# Spin relaxation across a spin-valley hot spot

## Problem

A model Si/SiGe quantum dot holds one electron. Its data are:

- valley splitting $E_V$ = 60 µeV and magnetic field $B$ = 0.5 T;
- assumed g-factor $g$ = 2;
- assumed spin-valley anticrossing gap $D$ = 0.2 µeV;
- assumed spin-conserving valley decay rate $G_V$ = 10⁶ s⁻¹, independent of field.

The bath is at zero temperature, and valley decay is the sole dissipative process in the model. Find

1. the spin relaxation rate and $T_1$ at the given field;
2. the field and height of the relaxation peak;
3. the full width of the peak at half its height, in field.

## Solution

### Step 1. Choose the states

Let $v_-$ and $v_+$ be the lower and upper valley states, and let $\downarrow$ be the spin state of lower Zeeman energy. Measure energies from $|v_-,\downarrow\rangle$, with $E_Z=g\mu_B B>0$.

**Predict:** which two excited states cross when $E_Z=E_V$?

They are $|v_-,\uparrow\rangle$, at energy $E_Z$, and $|v_+,\downarrow\rangle$, at energy $E_V$. The model retains the spin-valley coupling between these two states. In this order of the basis, with $d=E_V-E_Z$,

$$
H=\frac{E_V+E_Z}{2}+\frac12\begin{pmatrix}-d & D\\ D & d\end{pmatrix}.
$$

The eigenvalues are

$$
E_\pm=\frac{E_V+E_Z}{2}\pm\frac S2,\qquad S=\sqrt{d^2+D^2}.
$$

At $d=0$ their separation is $D$, which is the meaning of the anticrossing gap.

### Step 2. Find the valley admixture

For $d>0$ the mostly-spin eigenstate is the lower one. Write it as $a|v_-,\uparrow\rangle+b|v_+,\downarrow\rangle$, with $|a|^2+|b|^2=1$.

**Predict:** how can $|b|^2$ be read from the energy without solving for the eigenvector?

Differentiate with respect to $E_V$ at fixed $E_Z$ and $D$. Since $\partial H/\partial E_V$ is the projector on $|v_+,\downarrow\rangle$, the Hellmann–Feynman theorem gives

$$
|b|^2=\frac{\partial E_-}{\partial E_V}=\frac12\left(1-\frac dS\right).
$$

For $d<0$ the mostly-spin state is the upper one, and $\partial E_+/\partial E_V=\frac12(1+d/S)$. Both cases are covered by

$$
|b|^2=\frac12\left(1-\frac{|d|}{\sqrt{d^2+D^2}}\right).
$$

### Step 3. Add the decay

Spin-conserving valley decay takes $|v_+,\downarrow\rangle$ to the ground state $|v_-,\downarrow\rangle$ at rate $G_V$. It does not act on $|v_-,\uparrow\rangle$. The loss of population from the pair is described by adding $-i\hbar G_V/2$ to the energy of $|v_+,\downarrow\rangle$.

**Predict:** what does this term do to the mostly-spin eigenstate?

To first order it shifts the eigenvalue by $-i\hbar G_V|b|^2/2$. The amplitude then decays as $e^{-G_V|b|^2t/2}$, and the population decays at the rate

$$
\boxed{\Gamma=\frac{G_V}{2}\left(1-\frac{|d|}{\sqrt{d^2+D^2}}\right)}
$$

First order requires $\hbar G_V\ll S$. Because $S\ge D$, the condition $\hbar G_V\ll D$ secures this at every detuning. Here $\hbar G_V/D$ = 0.0033.

### Step 4. Evaluate at the given field

The Zeeman energy is $E_Z=g\mu_BB$ = 57.88 µeV, so $d$ = 2.12 µeV.

**Predict:** is the dot below or above the crossing field?

Since $d>0$, it is below. The admixture is $|b|^2$ = 0.00222, and therefore

- $\Gamma=G_V|b|^2$ = 2220 s⁻¹;
- $T_1=1/\Gamma$ = 0.451 ms.

The last step uses the zero-temperature premise: there is no upward transition to add to $\Gamma$.

### Step 5. Check the wing

Multiplying the numerator and denominator of $(S-|d|)/S$ by $S+|d|$ gives

$$
\Gamma=\frac{G_VD^2}{2S(S+|d|)}.
$$

**Predict:** what remains when $|d|\gg D$?

Then $S\to|d|$, and

$$
\Gamma\to\frac{G_VD^2}{4d^2}.
$$

With the present data this limit gives 2230 s⁻¹, which exceeds the full result by 0.67%. The sign of the difference follows from $S>|d|$: the limiting form has the smaller denominator.

### Step 6. Locate and measure the peak

The ratio $|d|/S$ grows with $|d|$, so $\Gamma$ is largest at $d=0$. There both eigenstates contain the two basis states equally, and each decays at $G_V/2$. The peak lies at

$$
B_*=\frac{E_V}{g\mu_B},
$$

which is 0.518 T, and its height is 5.00 × 10⁵ s⁻¹.

**Predict:** at which detuning has the rate fallen to $G_V/4$?

Setting $|d|/S=1/2$ gives $4d^2=d^2+D^2$, hence $|d|=D/\sqrt3$. The two half-height points are $2D/\sqrt3$ apart in energy. Dividing by $g\mu_B$ gives the width in field,

$$
\Delta B=\frac{2D}{\sqrt3\,g\mu_B},
$$

which is 1.99 mT.

The magnetic field $B$ is swept through the crossing in the plot of $\Gamma$, with $E_V$ = 60 µeV, $g$ = 2, $D$ = 0.2 µeV and $G_V$ = 10⁶ s⁻¹ held fixed. From the given field to the peak at $B_*$ the rate rises by a factor of 225, and it falls again on the other side.

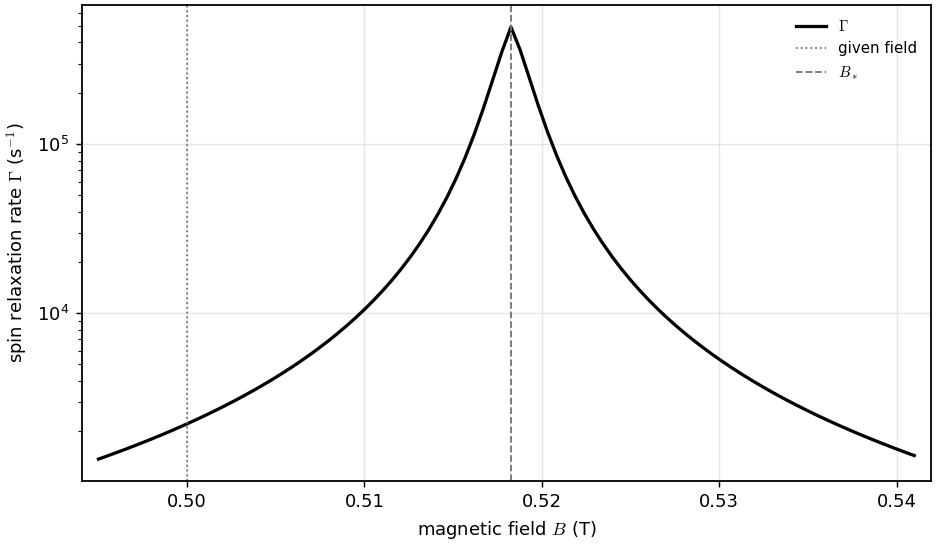

## Answers

1. At 0.5 T, $\Gamma$ = 2220 s⁻¹ and $T_1$ = 0.451 ms.
2. The peak is at 0.518 T, with height 5.00 × 10⁵ s⁻¹.
3. Its full width at half height is 1.99 mT.

These rates and the width are results of the model with the assumed $g$, $D$ and $G_V$.